Four resistors are sealed in a box. A source drives a steady 7 µA through it, in at one terminal, s, and out at another, t. Two more terminals, a and b, stick out of the side, and between them I connect a fifth resistor, $r_{ab}$, which I can vary. I'd like to know what resistance the box presents to that fifth resistor, without opening it. Here is the exact solution of the circuit equations as I turn the knob.

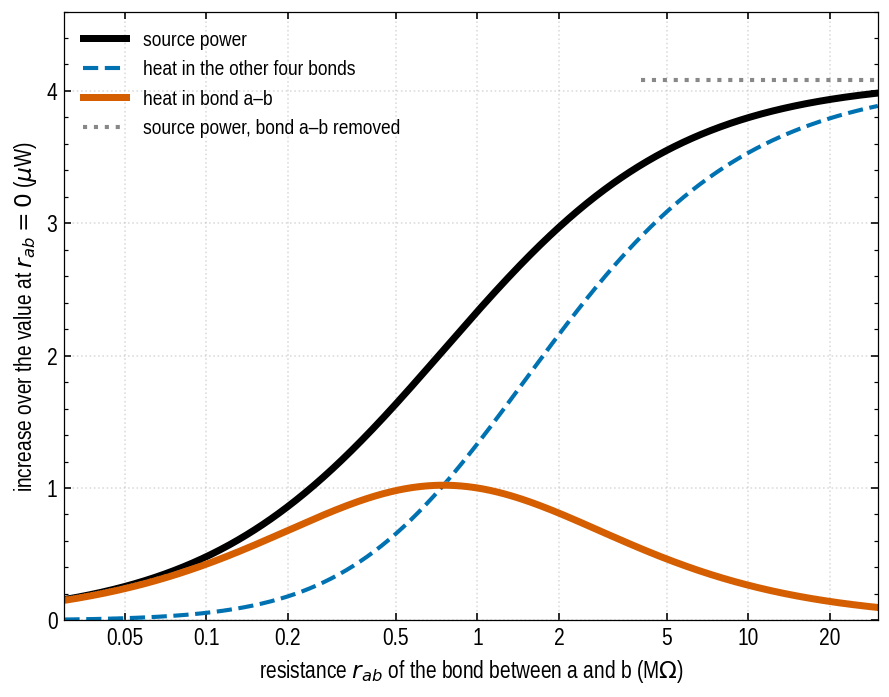

Start where the dashed blue curve cuts the orange one. Follow that point straight down to the horizontal axis, estimate the resistance, and write it down. I claim you have just measured the inside of the box.

Here is why. Seen from a and b, any linear box with a steady source in it acts as one voltage $V$ in series with one resistance $R$. The current through my fifth resistor is therefore

$$i=\frac{V}{R+r_{ab}},$$

and the orange curve is its heat, $r_{ab}\,i^2$. That has its maximum at $r_{ab}=R$, the familiar matched load. So the top of the orange hump already gives the answer, but look how flat it is. Between the ticks at 0.5 and 1 the curve hardly moves. A maximum is a poor place to read a position. A crossing is much better, provided we know what it means.

So, the blue curve. It shows how much the heat inside the box has grown since $r_{ab}=0$. With a plain wire between a and b, the current through the wire is $i_0=V/R$. The wire itself produces no heat, and for a fixed current from s to t, ohmic currents always settle into the pattern with the least total heat. The four hidden resistors are therefore at their minimum. Look at the lower left corner: blue leaves zero almost flat, while orange and black climb together.

When I raise $r_{ab}$, the current $i_0-i$ no longer passes through my resistor and has to be rerouted through the box. Because we started from a minimum, there is no first-order cost, only the square:

$$\text{blue}=R\,(i_0-i)^2 .$$

From the formula for $i$, the rerouted current is $i_0-i=i\,r_{ab}/R$. Put that in and divide by the orange heat:

$$\frac{\text{blue}}{\text{orange}}=\frac{r_{ab}}{R}.$$

The voltage has dropped out. Where the curves cross, the ratio is one, and the axis reads $R$ directly.

It also means that every vertical line through this figure is a measurement of $R$. Take the one at 2 MΩ. I read about 2.15 µW on blue and 0.8 µW on orange. The ratio is 2.7, so $R\approx2/2.7\approx0.74$ MΩ. Compare that with what you wrote down. Then try the line at 5 MΩ yourselves. The orange curve is low there, so a small reading error counts for more, but you should land close by.

Now the voltage. Go to the far right. As $r_{ab}$ grows without limit, orange dies away, all of $i_0$ has been rerouted, and blue and black both head for the grey dotted line. Its height must be $R\,i_0^2=V^2/R$. Read that height, multiply it by your $R$, and take the square root. With microwatts and megohms, the result comes out in volts. Keep that number too.

Those two numbers are all these curves can tell us about the box. Any other set of four resistors with the same $R$ and $V$, driven by a steady current, would draw the same three solid and dashed lines.

Let's open it. From s to a there is 1 MΩ, and from a to t 0.5 MΩ. From s to b there is 0.5 MΩ, and from b to t 1 MΩ. With the fifth resistor removed, the two routes from s to t are equal, so each carries 3.5 µA. Measured from t, terminal b sits at 3.5 V and a at 1.75 V. The difference is $V=1.75$ V. Check your square root.

For $R$, we switch the source off and look in from a and b. But what does "off" mean? A current source that is off is an open gap. Then there are two paths from a to b, one through s and one through t, each of 1.5 MΩ. In parallel they make 0.75 MΩ. A voltage source that is off is a wire joining s to t. The same four resistors then give 0.67 MΩ.

Is the figure sharp enough to tell these apart? On this logarithmic axis, the point halfway between the ticks at 0.5 and 1 is $\sqrt{0.5}\approx0.71$ MΩ, which separates the two candidates. Go back to the crossing and see which side of halfway it falls on.

So the resistance you found belongs to the box together with its source. Drive the same box with a steady voltage, and the matched load moves, though nobody has touched a resistor inside.